Skewed tail of the edge error from a quadratic focus response

A focus error of either sign moves a line end the same way if its position depends on the square of the defocus. A Gaussian focus distribution then produces a skewed edge error. This tutorial derives the mean, variance and skewness of that error, and a quantile formula that turns them into a one-sided placement margin.

1. Premises and conventions

The edge error is

X = a F² + Y.

F is the focus deviation from best focus, a is the curvature of the edge response, and Y collects the edge errors that do not depend on focus. X is counted positive when the printed line end stops short of its target. The premises are:

(P1) F is Gaussian with mean 0 and standard deviation f > 0.
(P2) Y is Gaussian with mean 0 and standard deviation s > 0.
(P3) F and Y are independent.
(P4) The focus response is purely quadratic, with constant a. Either sign of a is allowed.

Φ(z) denotes the standard normal distribution function and φ(z) = exp(−z²/2)/√(2π) its density. The z-sigma quantile q(z) of X is defined by probability:

P(X ≤ q(z)) = Φ(z).

Thus q(3) is the level that X exceeds with the same probability with which a Gaussian variable exceeds its mean by three standard deviations. For a Gaussian X this gives mean plus z standard deviations. For a skewed X it does not, and the difference is the subject of the derivation.

2. Mean, variance and skewness

Write F = f Z, where Z is standard normal. Its even moments are E[Z²] = 1, E[Z⁴] = 3 and E[Z⁶] = 15.

The mean follows at once, because E[Y] = 0:

E[X] = a f² E[Z²] = a f².

The centred error is X − a f² = A + Y, with A = a f² (Z² − 1). The second and third moments of Z² − 1 are

E[(Z² − 1)²] = 3 − 2 + 1 = 2,
E[(Z² − 1)³] = 15 − 3·3 + 3·1 − 1 = 8.

Independence makes the variances add:

V = s² + 2 a² f⁴.

For the third central moment, expand the cube and use independence:

E[(A + Y)³] = E[A³] + 3 E[A²] E[Y] + 3 E[A] E[Y²] + E[Y³].

The last three terms vanish, since E[Y] = 0, E[A] = 0 and E[Y³] = 0. What remains is E[A³] = 8 a³ f⁶. Division by V^(3/2) gives the skewness

k = 8 a³ f⁶ / V^(3/2).

The sign of k is the sign of a. A response that shortens the line on both sides of best focus (a > 0) stretches the tail towards short lines.

3. One parameter for the shape

Define the standardised error and the ratio of mean shift to total standard deviation:

W = (X − a f²)/√V, ε = a f²/√V.

Since s² = V − 2 a² f⁴, the ratio s/√V equals √(1 − 2ε²). Hence

W = ε (Z² − 1) + √(1 − 2ε²) N,

where N = Y/s is standard normal and independent of Z. The whole shape of the distribution depends on ε alone, and the skewness becomes

k = 8 ε³.

Small skewness therefore means small |ε|. In what follows z is held fixed and ε tends to 0. The notation O(εⁿ) means a quantity bounded by a constant times |ε|ⁿ in that limit.

4. Characteristic function

Let ψ(u) = E[exp(iuW)] for real u. The part that contains Z² is a Gaussian integral:

E[exp(iuεZ²)] = (1/√(2π)) ∫ exp(−(1 − 2iεu) x²/2) dx = (1 − 2iεu)^(−1/2).

The integral runs over the real line. It converges because 1 − 2iεu has real part 1, and the principal branch of the root applies. The Gaussian part contributes exp(−(1 − 2ε²)u²/2). Multiplying the independent factors gives

ψ(u) = (1 − 2iεu)^(−1/2) exp(−iεu − (1 − 2ε²)u²/2).

Split off the standard normal factor by writing ψ(u) = exp(−u²/2) exp(g(u)), so that

g(u) = −½ ln(1 − 2iεu) − iεu + ε²u².

The logarithm has the expansion

−½ ln(1 − 2iεu) = iεu + ε²(iu)² + (4/3) ε³(iu)³ + 2 ε⁴(iu)⁴ + …

Because (iu)² = −u², the first two terms cancel against −iεu + ε²u². With

κ = 48 ε⁴

the result is

g(u) = k (iu)³/6 + κ (iu)⁴/24 + R(u).

The number κ is the fourth cumulant of W, its excess kurtosis. It is kept here so that the size of the first term left out of the final formula can be calculated.

5. Bound on the remainder

Set y = 2εu and L(y) = −½ ln(1 − iy). The n-th derivative of L has magnitude (n − 1)!/(2 |1 − iy|ⁿ), which is at most (n − 1)!/2 for real y. Taylor's theorem with the integral remainder then gives two bounds valid for every real u:

|R(u)| ≤ |y|⁵/10 = (16/5) |ε|⁵ |u|⁵,
|g(u)| ≤ |y|³/6 = (4/3) |ε|³ |u|³.

Next, exp(g) must be replaced by 1 + g. The identity

exp(g) − 1 − g = g² ∫₀¹ (1 − t) exp(tg) dt

shows that the error is at most ½|g|² times the larger of 1 and exp(Re g). The real part is

Re g = ε²u² − ¼ ln(1 + 4ε²u²).

Since 0 ≤ ln(1 + v) ≤ v for v ≥ 0, it lies between 0 and ε²u². Combining the bounds,

ψ(u) = exp(−u²/2) [1 + k (iu)³/6 + κ (iu)⁴/24] + D(u),

|D(u)| ≤ exp(−u²/2) [(16/5)|ε|⁵|u|⁵ + (8/9) ε⁶u⁶ exp(ε²u²)].

For |ε| ≤ 1/2 the right side is integrable over u, also after division by |u|, and both integrals are O(ε⁵).

6. Distribution function

The density of W is the inverse transform (1/2π) ∫ exp(−iuw) ψ(u) du. Under this integral a factor iu acts as −d/dw, because d/dw exp(−iuw) = −iu exp(−iuw). The factor exp(−u²/2) alone transforms into φ(w). Therefore

(iu)³ exp(−u²/2) transforms into −φ‴(w) = (w³ − 3w) φ(w),
(iu)⁴ exp(−u²/2) transforms into φ⁗(w) = (w⁴ − 6w² + 3) φ(w).

To pass to the distribution function, integrate from −∞ to w. The required antiderivatives are

∫ (w³ − 3w) φ dw = −(w² − 1) φ,
∫ (w⁴ − 6w² + 3) φ dw = −(w³ − 3w) φ,

as differentiation with φ′ = −wφ confirms. Both vanish at −∞.

The contribution of D to the distribution function is

(1/2π) ∫ exp(−iuw) D(u)/(−iu) du.

Its derivative in w is the contribution of D to the density, and it tends to 0 for w → −∞ by the Riemann–Lebesgue lemma. Its magnitude is at most (1/2π) ∫ |D(u)|/|u| du, which is O(ε⁵) uniformly in w. Hence

P(W ≤ w) = Φ(w) − φ(w) [k (w² − 1)/6 + κ (w³ − 3w)/24] + O(ε⁵).

For a > 0 and w > 1 the skewness term lowers the probability of staying below w. To this order in k, more of the distribution lies in the upper tail than for a Gaussian of equal mean and variance.

7. Inverting for the quantile

Let w(z) be the quantile of W, so that P(W ≤ w(z)) = Φ(z), and write w(z) = z + d.

First, the size of d. The distribution function differs from Φ by O(ε³) uniformly in w, so Φ(z + d) − Φ(z) = O(ε³). Since Φ is strictly increasing with positive slope φ(z) at z, this forces d = O(ε³).

Second, the value of d. Insert w = z + d into the distribution function. Taylor expansion gives

Φ(z + d) = Φ(z) + φ(z) d + O(d²),

and O(d²) is O(ε⁶). In the correction terms, replacing z + d by z changes a quantity of order ε³ by a relative amount of order ε³, which is again O(ε⁶). The condition P(W ≤ z + d) = Φ(z) becomes

φ(z) d = φ(z) [k (z² − 1)/6 + κ (z³ − 3z)/24] + O(ε⁵).

Dividing by φ(z),

w(z) = z + k (z² − 1)/6 + κ (z³ − 3z)/24 + O(ε⁵).

Now κ = 48 ε⁴ = 3 |k|^(4/3), because |k|^(4/3) = 16 ε⁴. This term is of higher order than k, so to first order in k it drops out. Returning to X = a f² + √V W gives the result:

q(z) = a f² + √V [z + k (z² − 1)/6], to first order in k,

with V = s² + 2 a² f⁴ and k = 8 a³ f⁶/V^(3/2). The remainder inside the bracket is O(|k|^(4/3)) at fixed z.

8. Reading the formula

The quadratic response enters the margin in three ways: the mean shift a f², the wider standard deviation √V, and the skewness term. Inserting k, the last one is

√V k (z² − 1)/6 = (4/3) a³ f⁶ (z² − 1)/(s² + 2 a² f⁴).

Doubling f at fixed a and s multiplies the mean shift by 4. In the skewness term the numerator grows by 64 and the denominator by a factor between 1 and 16. For z > 1 the magnitude of this term therefore grows by a factor between 4 and 64, faster than the mean shift.

The lower limit follows from the same formula with −z in place of z. To first order in k, the midpoint and half-width of the interval from q(−z) to q(z) are

midpoint = a f² + √V k (z² − 1)/6,
half-width = z √V.

Subtracting the midpoint from X therefore centres the interval on zero, to this order. Its width remains.

The ratio of the first neglected term to the skewness term is

[κ (z³ − 3z)/24] / [k (z² − 1)/6] = (3/2) ε z (z² − 3)/(z² − 1).

At z = 3 this equals 27ε/8. The skewness term dominates the next one there if |ε| is well below 8/27. This condition is stricter than a small k alone suggests, because k contains the cube of ε.

9. Illustration: EUV line end with 30 nm focus standard deviation

Take a model EUV line end with a focus standard deviation f = 30 nm. The curvature a = 0.0003 nm⁻¹ and the focus-independent standard deviation s = 2 nm are assumed, so the results belong to the model. The margin is sought at z = 3.

Step 1, mean shift:
a f² = 0.270 nm.

Step 2, variance and standard deviation:
V = s² + 2 a² f⁴ = 4.146 nm², √V = 2.036 nm.

Step 3, shape:
ε = a f²/√V = 0.133, k = 8ε³ = 0.0187.

Step 4, skewness term:
√V k (z² − 1)/6 = 0.0506 nm.

Step 5, quantile:
q(3) = a f² + 3√V + skewness term = 6.429 nm.

Without focus variation the limit would be 3s = 6.000 nm. The increase of 0.429 nm consists of 0.270 nm from the mean shift, 0.108 nm from the wider standard deviation and 0.051 nm from the skewness.

The model also permits a direct numerical check. Conditioning on Z = x and averaging over x gives the tail probability without expansion in ε:

P(W > w) = ∫ φ(x) [1 − Φ((w + ε − εx²)/√(1 − 2ε²))] dx.

Setting this equal to 1 − Φ(3) and solving for w by numerical root finding gives the quantile of the full model. The levels compare as follows:

Mean plus 3√V, no skewness term: 6.378 nm
With the skewness term: 6.429 nm
With the κ term added: 6.452 nm
Numerical quantile of the full model: 6.457 nm

Each added term brings the level closer to the numerical quantile. The ratio 27ε/8 is 0.448 here, so the κ term is a substantial fraction of the skewness term.

The plot below shows the numerical quantile q(3) of the full model and the levels with and without the skewness term against f, with a = 0.0003 nm⁻¹ and s = 2 nm held fixed. The three levels coincide at small f and separate as f grows. The skewness term recovers part of the gap between mean plus 3√V and the full quantile, but at the largest f shown the first-order formula also falls visibly short.

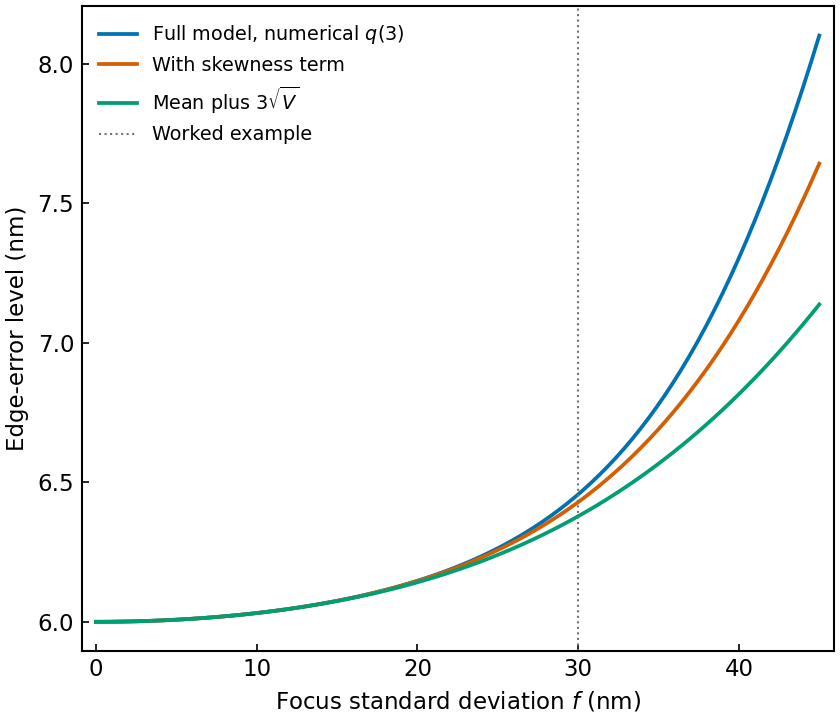

The effect on the failure count is visible at the level a f² + 3√V. A Gaussian error would exceed it in 1350 cases per million. The full model exceeds it in 1523 cases per million. A one-sided margin set from mean and variance alone thus understates the number of short line ends in this model.